A balance can tell you how much heavier a hafnium atom is than a zirconium atom. So can a clock, if you also know how a vibration divides its energy among the atoms. The curves below follow one acoustic wave in a classical spring model of cubic HfO₂ and ZrO₂. The springs are identical in both crystals, so only the metal's mass differs. The total height is the kinetic energy as a fraction of the mode's energy, and the blue part belongs to the metal.

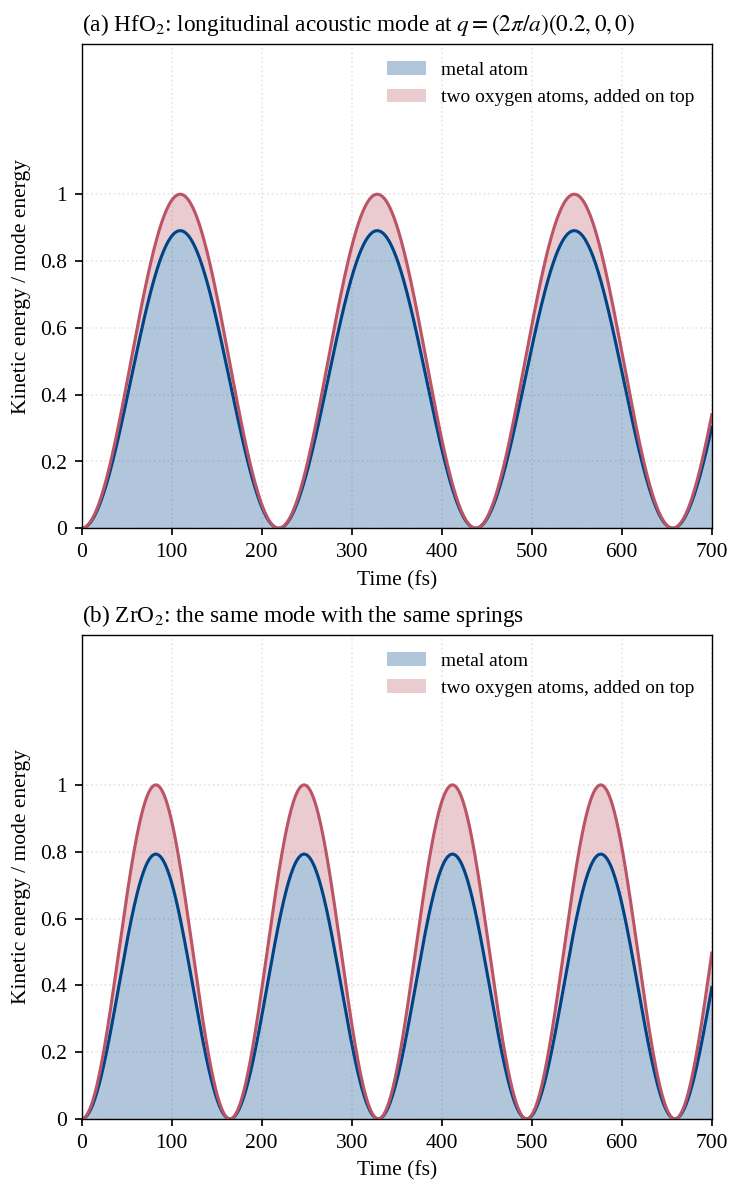

**Reading the clock.** In each panel, find the last moment at which the motion stops, near 660 fs. Count the complete humps before it. The two stopping times agree to within about 5 fs, so the ratio of the counts is the ratio of the frequencies:

$$R=\frac{\omega_{\mathrm{Zr}}}{\omega_{\mathrm{Hf}}}\approx1.333\pm0.010 .$$

Kinetic energy peaks twice per vibration, but this doubling occurs in both crystals and cancels.

**Reading the energy.** Now read the height of the blue crests in each panel. Since the total reaches 1, this height is directly the metal's share $f$ of the kinetic energy. The average of the two readings is

$$\bar f\approx0.84\pm0.01 .$$

**Connecting them.** Suppose the metal mass $M$ grows by 1%, with the springs unchanged. The squared frequency of a mode is a stiffness divided by an inertia, both weighted by the pattern of motion. The metal supplies a fraction $f$ of that inertia, so the inertia grows by $f$ percent. The pattern also adjusts slightly, but a mode's frequency is stationary against small changes of its pattern, so this has no first-order effect. The frequency therefore falls by $f/2$ percent:

$$\frac{d\ln\omega}{d\ln M}=-\frac f2 .$$

Going from zirconium to hafnium is a large step, and $f$ changes along the way, as the two blue crests show. Using their average for the whole step gives

$$\ln\frac{M_{\mathrm{Hf}}}{M_{\mathrm{Zr}}}\approx\frac{2\ln R}{\bar f}
=\frac{2\times0.2877}{0.84}=0.685,$$

$$\frac{M_{\mathrm{Hf}}}{M_{\mathrm{Zr}}}\approx e^{0.685}=1.98 .$$

**Uncertainty from reading.** The error in $R$ shifts $\ln R$ by about 0.008, and hence the logarithm of the mass ratio by 0.019. The error in $\bar f$ shifts it by another 0.008. If both act in the same direction, the total is 0.027, or about 0.05 in the ratio itself:

$$\frac{M_{\mathrm{Hf}}}{M_{\mathrm{Zr}}}=1.98\pm0.05 .$$

The atomic masses, 178.49 u and 91.22 u, give 1.957, inside this range.

**What the springs contribute.** The clock can weigh the atoms only because the springs match. If all those in ZrO₂ were 5% softer, the energy shares would stay the same, but $R$ would fall to $1.333\sqrt{0.95}=1.30$. The same calculation would then return a mass ratio of 1.87, a shift larger than the reading error. Real HfO₂ and ZrO₂ do differ in their force constants, so there the timing would carry information about stiffness as well as mass.

**What the oxygen contributes.** If the metal carried all the kinetic energy, $f$ would be 1 and the mass ratio would be simply $R^2=1.78$. That misses the true value by far more than the reading error. The thin pink caps account for the difference: oxygen supplies part of the inertia, and its mass is the same in both crystals. It dilutes the effect of exchanging the metal, so a given change in frequency requires a larger change in metal mass.